CAPACITANCE OF A LEAKY GATE FILM FROM READINGS AT TWO FREQUENCIES: SOLUTION KEY

QUESTION

A gate film has a small-signal capacitance C in parallel with a leakage conductance G. The semiconductor below it adds a series resistance Rₛ. A meter reports a parallel capacitance and a dissipation factor at two frequencies.

(a) Find the capacitance reported at one frequency.
(b) Find the smallest dissipation factor that the circuit can show.
(c) Eliminate Rₛ and G to obtain C from two readings.
(d) Recover G and Rₛ from the same readings.
(e) Bound the error of C for a meter of given relative accuracy.
(f) Evaluate the results for Al₂O₃ on β-Ga₂O₃ with a resistive substrate.

PREMISES AND CONVENTIONS

1. The response is linear, with time factor exp(iωt) and ω = 2πf. A capacitor then has admittance iωC.

2. C, G and Rₛ are positive and have the same values at both frequencies. The impedance of the circuit is

Z = Rₛ + 1/(G + iωC).

3. In parallel mode the meter writes the admittance Y = 1/Z as

Y = Gₘ + iωCₘ, with D = Gₘ/(ωCₘ).

The readings are C₁, D₁ at f₁ and C₂, D₂ at f₂, where f₁ > f₂ > 0. The frequencies are known without error.

4. Parts (a) to (d) take the readings as free of error. Part (e) replaces this premise by a stated tolerance.

SOLUTION

Part (a): the reading at one frequency [4 marks]

Multiply the numerator and denominator of 1/Z by G + iωC:

Y = (G + iωC)/(1 + RₛG + iωCRₛ).

Multiply both by the complex conjugate of the denominator. The new denominator is

N = (1 + RₛG)² + (ωCRₛ)².

The new numerator is

(G + iωC)(1 + RₛG − iωCRₛ)
= G(1 + RₛG) + ω²C²Rₛ + i[ωC(1 + RₛG) − ωCRₛG].

The two terms with RₛG in the square bracket cancel, which leaves ωC. Comparison with Y = Gₘ + iωCₘ gives

Cₘ = C/[(1 + RₛG)² + (ωCRₛ)²], (1)

Gₘ = [G(1 + RₛG) + ω²C²Rₛ]/N. (2)

Since Rₛ and G are positive, N is larger than 1, so Cₘ is smaller than C at every frequency. As f → 0 the reading tends to C/(1 + RₛG)². Lowering the frequency therefore removes the term (ωCRₛ)² but leaves the factor due to leakage.

Part (b): the floor of the dissipation factor [3 marks]

Divide (2) by ω times (1). The denominator N cancels:

D = G(1 + RₛG)/(ωC) + ωCRₛ. (3)

Call the two positive terms p and q. Their product does not depend on frequency:

pq = RₛG(1 + RₛG).

The identity p + q = (√p − √q)² + 2√(pq) then gives

D ≥ Dₘᵢₙ = 2√[RₛG(1 + RₛG)]. (4)

Equality holds when p = q, that is, at the frequency

f₃ = √[G(1 + RₛG)/Rₛ]/(2πC). (5)

Below f₃ the leakage term p is the larger one, and above f₃ the resistance term q is the larger one.

Part (e) needs the square of the floor:

1 + Dₘᵢₙ² = 1 + 4RₛG + 4(RₛG)² = (1 + 2RₛG)². (6)

Part (c): elimination of Rₛ and G [4 marks]

Rₛ is real, so it does not enter the imaginary part of Z. From the circuit,

Im Z = −ωC/(G² + ω²C²).

From the parallel-mode form, with Gₘ = DωCₘ,

Im Z = −ωCₘ/(Gₘ² + ω²Cₘ²) = −1/[ωCₘ(1 + D²)].

Equate the two expressions and take reciprocals:

ωCₘ(1 + D²) = (G² + ω²C²)/(ωC).

Multiply by ω and divide by 4π². With the definitions

S = f²Cₘ(1 + D²) and f₀ = G/(2πC),

the result is

S = C(f² + f₀²). (7)

S is formed from the readings alone. It is linear in f², with slope C. Write (7) at f₁ and at f₂ and subtract. The term Cf₀² drops out:

S₁ − S₂ = C(f₁² − f₂²).

Since f₁ differs from f₂, division is allowed:

C = [f₁²C₁(1 + D₁²) − f₂²C₂(1 + D₂²)]/(f₁² − f₂²). (8)

This is the two-frequency formula. Neither Rₛ nor G has to be known or small.

Part (d): leakage and series resistance [2 marks]

With C known from (8), equation (7) at f₂ gives

f₀² = S₂/C − f₂², and G = 2πCf₀. (9)

The positive root is taken because G is positive. The real part of Z in parallel-mode form is

Re Z = Gₘ/(Gₘ² + ω²Cₘ²) = D/[ωCₘ(1 + D²)].

In the circuit it equals Rₛ + G/(G² + ω²C²). At f₁ this gives

Rₛ = D₁/[ω₁C₁(1 + D₁²)] − G/(G² + ω₁²C²). (10)

Part (e): the error bound [4 marks]

Let the meter find an impedance Z′ in place of Z, with

|Z′ − Z| ≤ η|Z|, η > 0,

at each frequency. The errors at the two frequencies are independent of each other, and their phases are unrestricted. The meter computes its capacitance and dissipation factor from Z′. In this part D₁, D₂, S₁ and S₂ denote the error-free values, and C′ is the result of (8) with the erroneous readings.

Step 1: error of the imaginary part. Write Im Z′ = (1 + r) Im Z. Then

|r| = |Im(Z′ − Z)|/|Im Z| ≤ η|Z|/|Im Z|.

The ratio of Re Z to |Im Z| is Gₘ/(ωCₘ) = D, so |Z|/|Im Z| = √(1 + D²). Hence

|r| ≤ ρ, with ρ = η√(1 + D²). (11)

Each r between −ρ and ρ can occur, because the purely imaginary error Z′ − Z = ir Im Z meets the tolerance. Require ρ < 1 at both frequencies, so that Im Z′ keeps its negative sign.

Step 2: error of S. Part (c) showed that Cₘ(1 + D²) = −1/(ω Im Z). S is therefore inversely proportional to Im Z at fixed frequency, and the erroneous value is S/(1 + r).

Step 3: extremes of C′. Equation (8) becomes

C′ = [S₁/(1 + r₁) − S₂/(1 + r₂)]/(f₁² − f₂²).

S₁ and S₂ are positive, so C′ falls as r₁ rises and grows as r₂ rises. Its largest value occurs at r₁ = −ρ₁, r₂ = ρ₂, and its smallest at r₁ = ρ₁, r₂ = −ρ₂.

Step 4: relative error. Use

1/(1 − ρ) = 1 + ρ/(1 − ρ) and 1/(1 + ρ) = 1 − ρ/(1 + ρ).

Subtract C, divide by C, and insert S from (7). With the weights

a₁ = (f₁² + f₀²)/(f₁² − f₂²), a₂ = (f₂² + f₀²)/(f₁² − f₂²),

the error obeys

−E₋ ≤ (C′ − C)/C ≤ E₊, (12)

E₊ = a₁ρ₁/(1 − ρ₁) + a₂ρ₂/(1 + ρ₂),

E₋ = a₁ρ₁/(1 + ρ₁) + a₂ρ₂/(1 − ρ₂).

Both ends of (12) are attained by the errors named in Step 3. As f₂ approaches f₁, the weights grow without limit while ρ₁ and ρ₂ stay positive. Two close frequencies therefore give a poor bound.

Step 5: the role of the floor. The weight a₁ exceeds 1, because f₁² + f₀² exceeds f₁² − f₂². Also ρ₁/(1 − ρ₁) exceeds ρ₁, and the second term of E₊ is positive. By (4), (6) and (11), ρ₁ is at least η(1 + 2RₛG). Together these give

E₊ > η(1 + 2RₛG). (13)

No choice of the two frequencies brings the worst-case error down to η(1 + 2RₛG). A lower value of this limit requires a smaller η or a smaller product RₛG.

Part (f): Al₂O₃ on β-Ga₂O₃ [3 marks]

Model. The film is assumed to be corundum with its c axis normal to the electrodes. Its compiled static dielectric constant parallel to c is εᵣ = 11.614 (Stokey 2021, temperature not stated). The assumed film thickness is t = 5 nm, and the electrode is an assumed square of side 100 µm and area A. The β-Ga₂O₃ is assumed to add a series resistance Rₛ = 400 Ω and no series capacitance. The assumed leakage resistance is 1/G = 10000 Ω. The frequencies are f₁ = 1 MHz and f₂ = 0.1 MHz, and the meter tolerance is η = 0.005. All results below belong to this model.

Circuit values. The parallel-plate formula without edge fields gives

C = εᵣε₀A/t = 205.67 pF.

The product of series resistance and leakage conductance is RₛG = 0.0400, and f₀ = 77.4 kHz.

Readings. Equations (1) and (3) give

at f₁: C₁ = 152.48 pF, D₁ = 0.59737;
at f₂: C₂ = 189.68 pF, D₂ = 0.85650.

The floor (4) is Dₘᵢₙ = 0.408, reached at f₃ = 395 kHz. Both dissipation factors lie above it.

One-frequency error. C₁ is below C by the fraction 0.259, and C₂ by the fraction 0.0777. If C₁ were taken as the film capacitance, the inferred thickness εᵣε₀A/C₁ would be 6.74 nm instead of 5 nm.

Two-frequency result. The combinations of readings are

S₁ = 206.90 pF MHz²,
S₂ = 3.2883 pF MHz².

Their difference, divided by f₁² − f₂² = 0.990 MHz², gives

C = 205.67 pF,

which is the capacitance of the film in the model.

Error bound. From (11), ρ₁ = 0.00582 and ρ₂ = 0.00658. The weights are a₁ = 1.016 and a₂ = 0.0162. Equation (12) then gives

E₊ = 0.00606 and E₋ = 0.00599.

The larger of the two is E₊, so the relative error of the extracted capacitance is at most 0.00606 in magnitude. In the worst case the formula returns 206.91 pF. The limit in (13) is η(1 + 2RₛG) = 0.00540, and E₊ lies above it, as required. The one-frequency errors found above, which arise even with a perfect meter, are both larger than E₊.

Step 5 of part (e) is illustrated by a plot of E₊ against the upper frequency f₁, with f₂ = 0.1 MHz, η = 0.005 and the circuit values of the model held fixed. The bound rises steeply as f₁ comes down towards f₂, and it rises again at high f₁, where the series resistance increases D₁. Even at the minimum between these two rises, E₊ stays above the limit η(1 + 2RₛG).

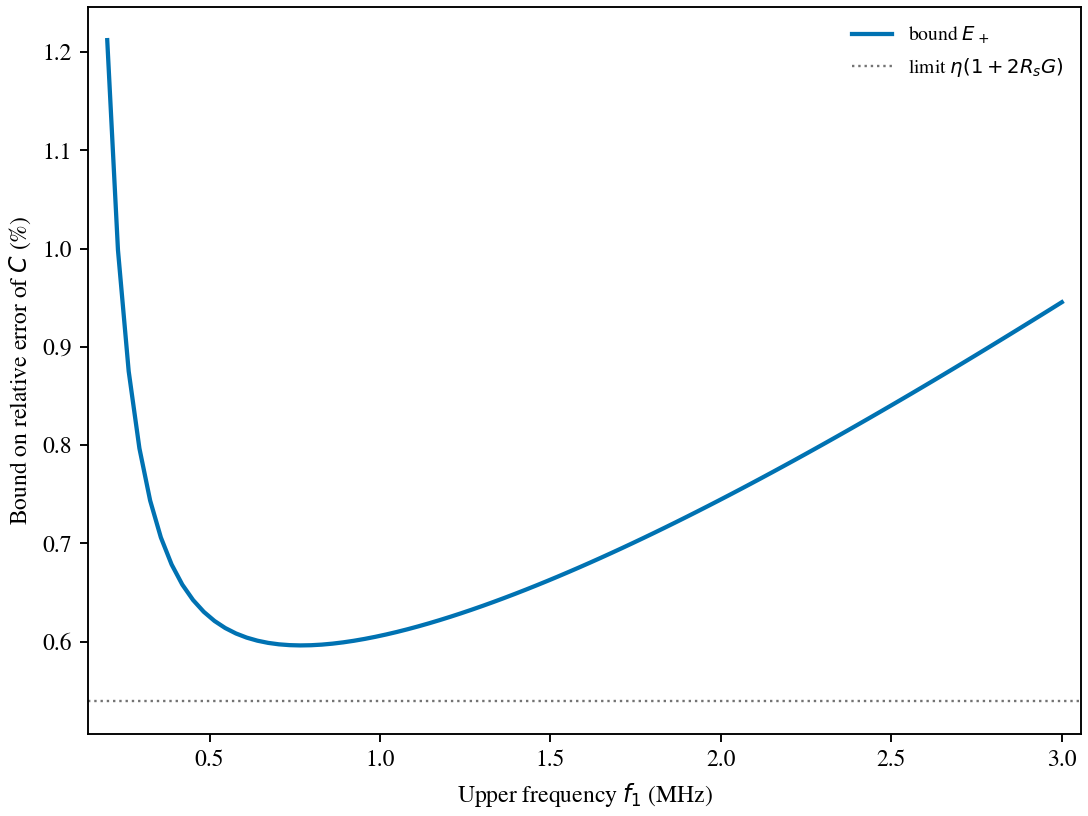

